Trapped charge on a forksheet wall: what if the wall takes some of the flux?

Student: The peak potential shift from charge on the wall is quoted as 4KσT/(π²ε), with K Catalan's constant. It assumes that all the flux enters the silicon. The wall is a dielectric too, so why should it take none?

Lecturer: Let's find the line where that assumption enters. Measure x from the wall face into the sheet and y from the bottom face to the top face, 0 < y < T. The sheet extends to large x, and nothing varies along the channel. It is depleted before and after trapping, so its space charge doesn't change and the potential shift φ obeys Laplace's equation. The top and bottom faces are held at φ = 0. The wall face carries a uniform fixed charge σ per area. Write ε for the permittivity of the sheet and ε_w for that of the wall, both including ε₀.

Student: Then φ is a sum of sines that decay away from the wall.

Lecturer: Yes:

φ(x,y) = Σ aₙ sin(nπy/T) exp(−nπx/T).

Symmetry about y = T/2 leaves odd n. Gauss's law at the wall face reads

−ε ∂φ/∂x (x = 0⁺) + ε_w ∂φ/∂x (x = 0⁻) = σ.

The assumption is the deletion of the second term. Without it, multiply by sin(mπy/T) and integrate over the face. The sheet term gives ε(mπ/2)aₘ and the charge gives 2σT/(mπ), so

aₘ⁰ = 4σT/(π²εm²).

At y = T/2 the sines alternate in sign, and 1 − 1/3² + 1/5² − … = K = 0.9160. Hence

φ₀ = 4KσT/(π²ε).

Student: Is the midpoint of the face really the peak?

Lecturer: Take σ > 0. A harmonic function has its maximum on the boundary. The top and bottom faces are at zero and φ vanishes at large x, so the maximum lies on the wall face. There the slope is

dφ/dy = (4σ/πε) Σ cos(nπy/T)/n = (2σ/πε) ln cot(πy/2T),

which is positive below the midpoint and negative above it. For σ < 0 every potential here changes sign.

Student: Fine. Now restore the wall. Its field presumably decays like the sheet's, so I replace ε by ε + ε_w and we're finished.

Lecturer: That would follow if the grounded planes y = 0 and y = T continued into the wall. Each mode would then send flux both ways in the ratio of the permittivities. But in a forksheet the gate metal stops at the wall. Let me model that: the wall fills x < 0, and grounded metal covers its face wherever y < 0 or y > T. The gate insulator has zero thickness, as in the original grounded-face premise. The wall then sees one opening of height T in a grounded plane.

Student: So the sines are no longer independent?

Lecturer: The wall couples them. Let Wₘₙ be the integral over the opening of sin(mπy/T) times ∂φ/∂x at x = 0⁻, when the potential on the opening is sin(nπy/T). The full balance is

ε(mπ/2)aₘ + ε_w Σₙ Wₘₙaₙ = 2σT/(mπ).

To find Wₘₙ, resolve the potential on the plane x = 0 into waves exp(iky). Each continues into the wall as exp(iky + |k|x), so its derivative at the face brings a factor |k|. With k = πt/T, the transform of the sine on the opening is

(T/π) n(1 + e^(−iπt))/(n² − t²), n odd.

Parseval's theorem then gives

Wₘₙ = (2mn/π) ∫₀^∞ t(1 + cos πt)/[(m² − t²)(n² − t²)] dt.

Student: The denominators vanish at t = m and t = n.

Lecturer: The numerator has a double zero at each odd integer, so the integrand stays finite, even when m = n. For m ≠ n, use partial fractions:

1/[(m² − t²)(n² − t²)] = [1/(m² − t²) − 1/(n² − t²)]/(n² − m²),

t/(m² − t²) = −½[1/(t − m) + 1/(t + m)].

Shifting t by an odd integer turns cos πt into −cos πs. Define Cin(z) = ∫₀^z (1 − cos s)/s ds. Up to a cutoff L, the m-part integrates to

Cin(mπ) − ½Cin((L − m)π) − ½Cin((L + m)π).

The cutoff terms cancel against those of the n-part as L → ∞. What remains is

Wₘₙ = (2mn/π)[Cin(mπ) − Cin(nπ)]/(n² − m²), m ≠ n.

Student: And the diagonal?

Lecturer: There we use

t/(m² − t²)² = (1/4m)[1/(t − m)² − 1/(t + m)²].

After the same shifts, the two pieces cancel beyond s = m and leave

Wₘₘ = (m/π) ∫₀^m (1 − cos πs)/s² ds = m Si(mπ) − 2/π,

where Si(z) = ∫₀^z (sin s)/s ds and the last step is integration by parts. For the lowest mode, W₁₁ = 1.22. Continued ground planes would have given π/2 = 1.57. The opening draws less flux for the same potential.

Student: Now you expand in the permittivity ratio. What entitles you to do that?

Lecturer: An energy bound. Set r = ε_w/ε. The sum Σ aₘWₘₙaₙ equals the integral of |∇φ|² over the wall, per unit channel length. By Dirichlet's principle, the true field minimises this integral for the given values on the face. A permitted trial field is the one with continued ground planes: sines decaying into the wall for 0 < y < T, and zero elsewhere. Its integral is Σ (mπ/2)aₘ². So, measured against the sheet matrix with diagonal mπ/2, the wall matrix W has eigenvalues between 0 and 1. For any finite set of modes, the expansion therefore converges when r < 1.

Student: Then the first term, please.

Lecturer: Put the unperturbed coefficients into the wall term:

aₘ = aₘ⁰ − (2r/mπ) Σₙ Wₘₙaₙ⁰.

Add the modes at y = T/2 with their alternating signs and divide by φ₀:

δφ/φ₀ = −c ε_w/ε,

c = (2/πK) Σₘ Σₙ (−1)^((m−1)/2) Wₘₙ/(mn²), m and n odd.

With 30 odd modes, c = 0.773. Halving the number of modes changes c by less than 1 percent.

Student: Couldn't the peak move as well, so that you're evaluating at the wrong point?

Lecturer: The wall model is symmetric about T/2, so the slope along the face stays zero there. The unperturbed peak also has nonzero curvature along the face: differentiating the logarithm gives −2σ/(εT) at the midpoint. A small symmetric correction leaves that maximum in place. To first order, the change at the midpoint is the change of the peak.

Student: What would my replacement ε → ε + ε_w have given?

Lecturer: Then Wₘₙ would be mπ/2 on the diagonal and zero elsewhere. The double sum becomes πK/2, so c = 1. Your version overstates the first correction, because it gives the wall a field pattern that the gate metal doesn't impose.

Student: Let's have numbers. The sheet is 4 nm thick, and stress has left 3 × 10¹² trapped charges per cm² on the wall.

Lecturer: Take one positive elementary charge per trap. For the silicon, use the compiled static dielectric constant 11.7 (Ioffe Institute) and apply that bulk value to the sheet. For the wall, I use an assumed relative permittivity of 4. The wall results below belong to this model. Then

no flux into the wall: φ₀ = 68.9 mV
permittivity ratio: r = 0.342
first correction: δφ = −18.2 mV, or −26.4 percent
peak to first order: 50.7 mV

Student: That isn't a tiny correction. Why stop at first order?

Lecturer: We can check by solving the full balance without expanding, with the same 30 modes. The midpoint potential is then 54.6 mV, a drop of 14.3 mV from φ₀. The first correction has the right sign but overshoots the drop by 3.88 mV. At this ratio, the higher orders give back part of what the first order removes.

Solving the full balance without expanding can be repeated at other ratios r: the plot shows the midpoint potential divided by φ₀, so that σ and T drop out, with 30 modes in the full balance. The first-order line falls further below the full points as r grows. Your replacement ε → ε + ε_w, which gives 1/(1 + r), also lies below them once the wall takes flux.

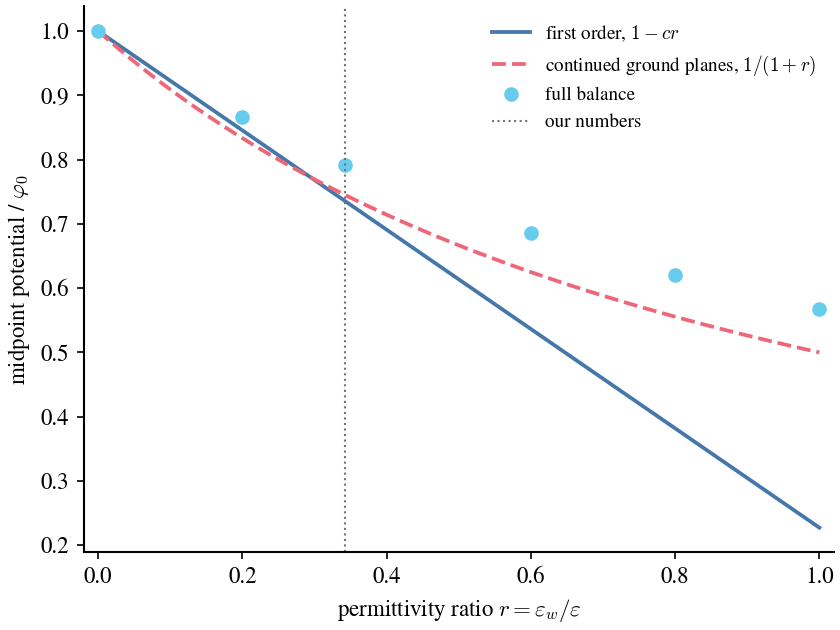

Student: And the decay away from the wall? If the wall takes flux, surely the disturbance dies out faster.

Lecturer: The wall term changes the coefficients aₙ. The exponents come from Laplace's equation in the sheet and its grounded faces, and neither has changed. Far from the wall, the shift still falls as exp(−πx/T), with a decay length T/π = 1.27 nm. Its amplitude changes, to first order, by the factor

a₁/a₁⁰ = 1 − (2r/π) Σₙ W₁ₙ/n² = 1 − 0.742 r.

For our numbers that factor is 0.746.

Student: So the quoted peak is an upper estimate?

Lecturer: With respect to flux into the wall, for this calculation, yes: both the first-order peak and the full midpoint value lie below φ₀. The corrected expression is

φ_peak ≈ [4KσT/(π²ε)] (1 − c ε_w/ε), c = 0.773,

for a wide depleted sheet with grounded faces, beside a deep wall whose face is covered by grounded metal above and below the sheet.